# Orders in the fixed-amplitude CCSD(F12) Lagrangian

**Result.** With $T_2,T_2'$ and their multipliers of first order and $T_1,\Lambda_1$ of second order, the F12 part of the CCSD(F12) Lagrangian through third order consists of

- second order: the $V$, $B$ and $C$ terms;
- third order: ladder and CABS-ring couplings linear in $T_2$ or $\Lambda_2$.

All their coefficients can be computed before the amplitude iterations. Truncation after third order defines CCSD[F12]. CCSD(F12*) adds selected higher-order terms, and a selection of low cost is derived in section 6.

## 1. Premises and conventions

Atomic units and real spin orbitals are used.

- $i,j,k,l$: occupied. $a,b,c,d$: virtual in the orbital basis. $x$: complementary auxiliary (CABS) virtual. $\alpha,\beta,\gamma$: all virtuals, $\{a\}\cup\{x\}$.
- $\langle pq\|rs\rangle$ is antisymmetrised. $P(pq)$ is one minus the exchange of $p$ and $q$.
- $|0\rangle$ is the closed-shell Hartree–Fock determinant. The Brillouin conditions $f_{ia}=0$ and $f_{ix}=0$ are assumed.
- $H=E_{\rm HF}+F+\Phi$. $F$ is the Fock operator shifted so that $F|0\rangle=0$, and $\Phi$ is the normal-ordered two-body remainder. Hence $\Phi|0\rangle$ contains double excitations and nothing else.
- The matrices of $F$ in the spaces of single and double excitations are positive definite.

The geminal operator is
$$T_2'=\tfrac14\sum w_{ij}^{\alpha\beta}\,a_\alpha^\dagger a_\beta^\dagger a_j a_i,\qquad w_{ij}^{ab}=0 .$$
The zero expresses orthogonality to the conventional doubles. The numbers $w$ are fixed:
$$w_{ij}^{\alpha\beta}=\langle\alpha\beta|f_{12}\mathcal S|ij\rangle-\langle\alpha\beta|f_{12}\mathcal S|ji\rangle,\qquad \mathcal S=\tfrac38+\tfrac18 p_{12},$$
for $\alpha\beta$ not both in the orbital basis. Here $p_{12}$ swaps spatial coordinates, and $f_{12}$ has unit slope at $r_{12}=0$. The geminal multipliers are fixed too: $\langle\Lambda_2'|=\langle0|T_2'^\dagger$.

With $\hat H=e^{-T_1}He^{T_1}$, the CCSD(F12) Lagrangian is
$$\begin{aligned}
L={}&\langle0|\hat H+[\hat H,T_2+T_2']|0\rangle+\langle\Lambda_1|\hat H+[\hat H,T_2+T_2']|0\rangle\\
&+\langle\Lambda_2|\hat H+[\hat H,T_2+T_2']+[[\hat H,T_2'+T_2/2],T_2]|0\rangle\\
&+\langle\Lambda_2'|[F,T_2']+\hat H+[\hat H,T_2]|0\rangle .
\end{aligned}$$
The geminal–geminal block contains $F$ alone; this is part of the definition of CCSD(F12). $L$ is stationary in $T_1,T_2,\Lambda_1,\Lambda_2$, and its stationary value is the energy.

## 2. Orders of the amplitudes

Replace $\Phi$ by $z\Phi$ at fixed $F$. The order of a quantity is its leading power of $z$. The solution considered is the one that vanishes at $z=0$.

**$T_2'$: first order.** For an interaction $z/r$ the relative motion of two electrons has the Hamiltonian $-\nabla_r^2+z/r$. Near coalescence take $r^l(1+cr)Y_{lm}$. Since
$$\nabla^2\big(r^{l+1}Y_{lm}\big)=2(l+1)\,r^{l-1}Y_{lm},$$
the terms in $r^{l-1}$ cancel for
$$c=\frac{z}{2(l+1)} .$$
The slope is $z/2$ for $l=0$ and $z/4$ for $l=1$. At $z=1$ these are the eigenvalues of $\mathcal S$ for $p_{12}=\pm1$. The fixed amplitudes therefore scale as $z$, and so does $\Lambda_2'$.

**$T_2$: first order.** The leading doubles equation is
$$\langle\mu_2|[F,T_2]+[F,T_2']+z\Phi|0\rangle=0 .$$
Its source is of order $z$.

**$T_1$: second order.** The source $\langle\mu_1|\Phi|0\rangle$ vanishes. $\langle\mu_1|[F,T_2+T_2']|0\rangle$ vanishes as well, because $F$ has no occupied–virtual block. The first source left is $z\langle\mu_1|[\Phi,T_2+T_2']|0\rangle$, of order $z^2$.

**Multipliers.** Stationarity in $T_2$ gives $\Lambda_2$ the sources $z\langle0|[\Phi,\tau_2]|0\rangle$ and $\langle\Lambda_2'|[F,\tau_2]|0\rangle$, both of order $z$; here $\tau_n$ is an elementary $n$-fold excitation. Stationarity in $T_1$ gives $\Lambda_1$ the leading sources $z\langle\Lambda_2|[\Phi,\tau_1]|0\rangle$ and $z\langle\Lambda_2'|[\Phi,\tau_1]|0\rangle$, of order $z^2$.

## 3. Sorting the F12 terms

$[F,T_n]$ is a pure $n$-fold excitation operator, so it commutes with every $T$. $F$ thus appears at most in a single commutator, between equal excitation ranks. The order of each remaining term is the sum of the orders of its factors:

| Order | Terms containing $T_2'$ or $\Lambda_2'$ |
|---|---|
| 2 | $\langle0|[\Phi,T_2']|0\rangle$, $\langle\Lambda_2'|\Phi|0\rangle$, $\langle\Lambda_2'|[F,T_2']|0\rangle$, $\langle\Lambda_2|[F,T_2']|0\rangle$, $\langle\Lambda_2'|[F,T_2]|0\rangle$ |
| 3 | $\langle\Lambda_2|[\Phi,T_2']|0\rangle$, $\langle\Lambda_2'|[\Phi,T_2]|0\rangle$ |
| 4 | $\langle\Lambda_1|[\Phi,T_2']|0\rangle$, $\langle\Lambda_2'|[\Phi,T_1]|0\rangle$, $\langle\Lambda_2|[[\Phi,T_2'],T_2]|0\rangle$ |

All other F12 terms arise from these by further factors $T_1$, each of which adds two orders, or are of the type $\langle\Lambda_2'|[[\Phi,T_1],T_2]|0\rangle$, of order five, and its $T_1$-dressed forms.

## 4. Explicit second- and third-order terms

**V.** Both $V$ terms are equal for real orbitals:
$$V=\langle0|\Phi T_2'|0\rangle=\tfrac14\sum\langle ij\|\alpha\beta\rangle w_{ij}^{\alpha\beta}.$$

**B.** Because $F|0\rangle=0$,
$$B=\langle0|T_2'^\dagger F\,T_2'|0\rangle .$$

**C.** Projection of $[F,T_2']|0\rangle$ on the conventional doubles leaves the virtual–CABS block of $F$:
$$C_{ij}^{ab}=P(ab)\sum_x f_{bx}\,w_{ij}^{ax}.$$

**X.** Let $X_{ij}^{ab}=\langle{}_{ij}^{ab}|[\Phi,T_2']|0\rangle$. A double excitation results when two lines of $T_2'$ are contracted with $\Phi$. There are three cases.

1. Two virtual lines: the particle ladder.
2. Two occupied lines: the factor left is $w_{kl}^{ab}=0$.
3. One line of each kind: the ring. Since $w_{ik}^{ac}=0$, its virtual sum runs over CABS.

Therefore
$$X_{ij}^{ab}=\tfrac12\sum_{\alpha\beta}\langle ab\|\alpha\beta\rangle w_{ij}^{\alpha\beta}+P(ij)P(ab)\sum_{kx}\langle kb\|xj\rangle w_{ik}^{ax}.$$

**The conjugate coupling.** Expand
$$\langle\Lambda_2'|[\Phi,T_2]|0\rangle=\langle0|T_2'^\dagger\Phi T_2|0\rangle-\langle0|T_2'^\dagger T_2\Phi|0\rangle .$$
In the last term $T_2\Phi|0\rangle$ is a quadruple excitation, while the bra is a double. The term vanishes. The same argument gives
$$\langle0|T_2^\dagger[\Phi,T_2']|0\rangle=\langle0|T_2^\dagger\Phi T_2'|0\rangle .$$
$\Phi$ is real symmetric, so the two couplings share the coefficients $X$. With $F$ in place of $\Phi$, $F|0\rangle=0$ removes the second term, and the two $C$ terms share the coefficients $C$.

## 5. CCSD[F12]

Write $A\cdot T_2=\tfrac14\sum A_{ij}^{ab}t_{ij}^{ab}$, and likewise for $\Lambda_2$. Retaining the conventional CCSD Lagrangian in full and the F12 terms through third order gives
$$L_{[\mathrm{F12}]}=L_{\rm CCSD}+2(V+\tfrac12B)+(C+X)\cdot(T_2+\Lambda_2).$$
$V,B,C,X$ contain $w$, $f$ and integrals, but no unknown amplitude. They are computed once.

Stationarity in $\Lambda_2$ adds a constant to the conventional doubles residual:
$$R_{ij}^{ab}(T_1,T_2)+C_{ij}^{ab}+X_{ij}^{ab}=0 .$$
The conventional singles equations keep their form. At the solution
$$E_{[\mathrm{F12}]}=E_{\rm CCSD}(T_1,T_2)+2(V+\tfrac12B)+(C+X)\cdot T_2 .$$

**Order of the energy change.** Scale the doubles variables by $z$ and the singles variables by $z^2$. Every dropped term then carries at least $z^4$. The quadratic part of $L$ carries $z^2$ for doubles and $z^4$ for singles. Dropping the terms shifts the scaled doubles by $O(z^2)$ and the scaled singles by $O(1)$. The response energies are $O(z^6)$ and $O(z^4)$. The energy changes at fourth order at the earliest.

## 6. Restoring higher-order terms

**Singles couplings.** Define
$$S_i^a=\langle{}_i^a|[\Phi,T_2']|0\rangle=\tfrac12\sum\langle ka\|\beta\gamma\rangle w_{ki}^{\beta\gamma}-\tfrac12\sum\langle kl\|xi\rangle w_{kl}^{xa}.$$
In $\langle\Lambda_2'|[\Phi,T_1]|0\rangle$ the part $T_1\Phi|0\rangle$ is a triple excitation and drops out. Both singles terms thus have the coefficients $S$ and sum to $\sum_{ia}S_i^a(t_i^a+\lambda_i^a)$. $S$ is computed once.

**Doubles couplings.** In $[[\Phi,T_2'],T_2]$ select the contractions in which both virtual lines of $w$ end on $\Phi$. With
$$V_{kl}^{ij}=\tfrac12\sum_{\alpha\beta}\langle kl\|\alpha\beta\rangle w_{ij}^{\alpha\beta},\qquad v_l^i=\sum_kV_{lk}^{ik},$$
they are
$$Z_{ij}^{ab}=\tfrac12\sum_{kl}V_{kl}^{ij}t_{kl}^{ab}-P(ij)\sum_l v_l^i\,t_{lj}^{ab}.$$
Conventional CCSD already contains $\tfrac12\sum\langle kl\|ij\rangle t_{kl}^{ab}$ and a term $-P(ij)\sum_l h_l^i t_{lj}^{ab}$ with a hole intermediate $h$. Adding $V_{kl}^{ij}$ to $\langle kl\|ij\rangle$ and $v_l^i$ to $h_l^i$ produces $Z$ without a further contraction over $T_2$.

The starred functional with this selection is
$$L_*=L_{[\mathrm{F12}]}+\sum_{ia}S_i^a(t_i^a+\lambda_i^a)+\Lambda_2\cdot Z(T_2).$$

## 7. One electron pair

Let two electrons form a singlet in one spatial orbital $i$, with one virtual $a$ and one CABS orbital $x$. Let $i$ be even and $a,x$ odd under a reflection. Then single excitations have the wrong symmetry, and $T_1=\Lambda_1=0$.

Write $T_2|ii\rangle=t|aa\rangle$ and $T_2'|ii\rangle=s|ax\rangle+q|xx\rangle$ with the normalised singlet $|ax\rangle$. With spatial integrals $(pq|rs)$ in charge-density order and $\varepsilon_i=0$, set $K=(ai|ai)$ and $D=2\varepsilon_a$. The formulas above become
$$\begin{aligned}
V&=\sqrt2\,(ai|xi)\,s+(xi|xi)\,q,\qquad C=\sqrt2\,f_{ax}s,\\
B&=(\varepsilon_a+\varepsilon_x)s^2+2\varepsilon_xq^2+2\sqrt2\,f_{ax}sq,\\
X&=\sqrt2\,[(aa|ax)-2(ii|ax)+(ai|xi)]\,s+(ax|ax)\,q .
\end{aligned}$$
In $X$, the integrals $(aa|ax)$ and $(ax|ax)$ come from the ladder, the other two from the CABS ring. The conventional term linear in $\Phi$ and $t$ has the coefficient
$$Y=(aa|aa)+(ii|ii)-4(ii|aa)+2(ai|ai) .$$

**The cross term.** $T_2$ and $T_2'$ both need two electrons in $i$, and $\langle aa|T_2'=0$. Of the double commutator one product survives:
$$\langle aa|[[\Phi,T_2'],T_2]|ii\rangle=-\langle aa|T_2\Phi T_2'|ii\rangle=-Vt .$$
The selected terms give the same: $Vt$ from the first part of $Z$ and minus twice that from the second. For one pair $L_*$ therefore equals the fixed-amplitude CCSD(F12) Lagrangian.

**Solution.** The doubles equation is
$$K+C+X+bt-Kt^2=0,\qquad b_{[\mathrm{F12}]}=D+Y,\quad b_*=D+Y-V .$$
For $b>0$ and $K+C+X>0$ the root that vanishes with the interaction is
$$t=-\frac{2(K+C+X)}{b+\sqrt{b^2+4(K+C+X)K}} .$$
The correlation energy is
$$E=(K+C+X)\,t+2(V+\tfrac12B) .$$

**Leading changes.** Under the scaling, $K$ and $C$ carry $z$; $V$, $B$ and $X$ carry $z^2$. Expansion of the root gives
$$\Delta_3=-\frac{2X(K+C)}{D}z^3+\dots,\qquad \Delta_4=-V\frac{(K+C)^2}{D^2}z^4+\dots$$
$\Delta_3$ is the effect of including $X$, and $\Delta_4$ that of restoring $-Vt$. At fixed $V,K,C$ the leading restored energy grows as $1/D^2$ when the gap closes.

## 8. Numerical illustration: a pair model for the MgO molecule

The model has a doubly occupied $\sigma$ orbital $i$, a $\pi_y$ virtual $a$ and a $\pi_y$ CABS orbital $x$. Reflection in a plane through the molecular axis provides the symmetry of section 7. All parameters are assumed, so the results are the model's and not measured or computed properties of MgO.

The integrals are built as $(pq|rs)=G_{pq}G_{rs}+U_{pq}U_{rs}$. Assumed values in atomic units:

| Parameter | Value |
|---|---|
| $G_{ii},\;G_{aa},\;G_{ax}$ | 0.7, 0.5, 0.1 |
| $U_{ia},\;U_{ix}$ | 0.25, 0.2 |
| $\varepsilon_a$ (narrow gap), $\varepsilon_x$, $f_{ax}$ | 0.5, 2.0, 0.05 |
| $\langle ax|f_{12}|ii\rangle,\;\langle xx|f_{12}|ii\rangle$ | −0.05, −0.02 |

The other elements among $i,a$ and between $i,a$ and $x$ are zero; $G_{xx}$ enters no term. The singlet coefficient $\tfrac12$ gives $s=$ −0.0250 and $q=$ −0.0100. The precomputed quantities, in m$E_h$, are

| $V$ | $B$ | $C$ | $X$ |
|---|---|---|---|
| −2.17 | 2.00 | −1.77 | 1.31 |

To expose the role of the gap, the doubles equation is also solved for an assumed wide gap $\varepsilon_a=$ 1.0 $E_h$, with all integrals and $w$ unchanged:

| Gap | $t$ in [F12] | $\Delta_3$ / m$E_h$ | $\Delta_4$ / m$E_h$ |
|---|---|---|---|
| narrow | −0.131 | −0.338 | 0.0365 |
| wide | −0.0423 | −0.110 | 0.00386 |

For the narrow gap the correlation energies are −10.473 m$E_h$ with [F12] and −10.437 m$E_h$ with the starred functional. In both rows the third-order coupling changes the energy by more than the restored term does. The restored term is larger for the narrow gap.

How do the two energy changes grow as the gap closes, and how well do their leading terms describe this? The plot shows $|\Delta_3|$ and $|\Delta_4|$ against $\varepsilon_a$ from the full doubles equation and from the leading terms of section 7 at $z=1$, with all integrals, $f_{ax}$ and $w$ fixed at the values of the model. Towards small gaps $|\Delta_4|$ rises more steeply than $|\Delta_3|$ but stays below it, and both full results pull away from their leading terms, which underestimate them.

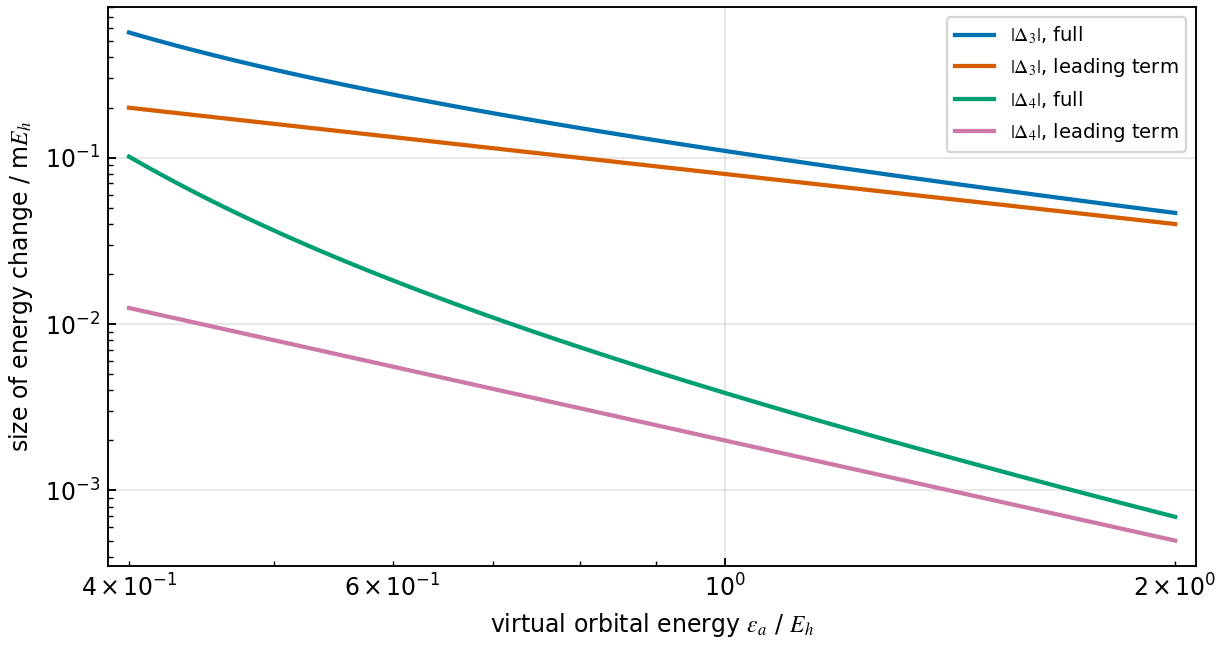

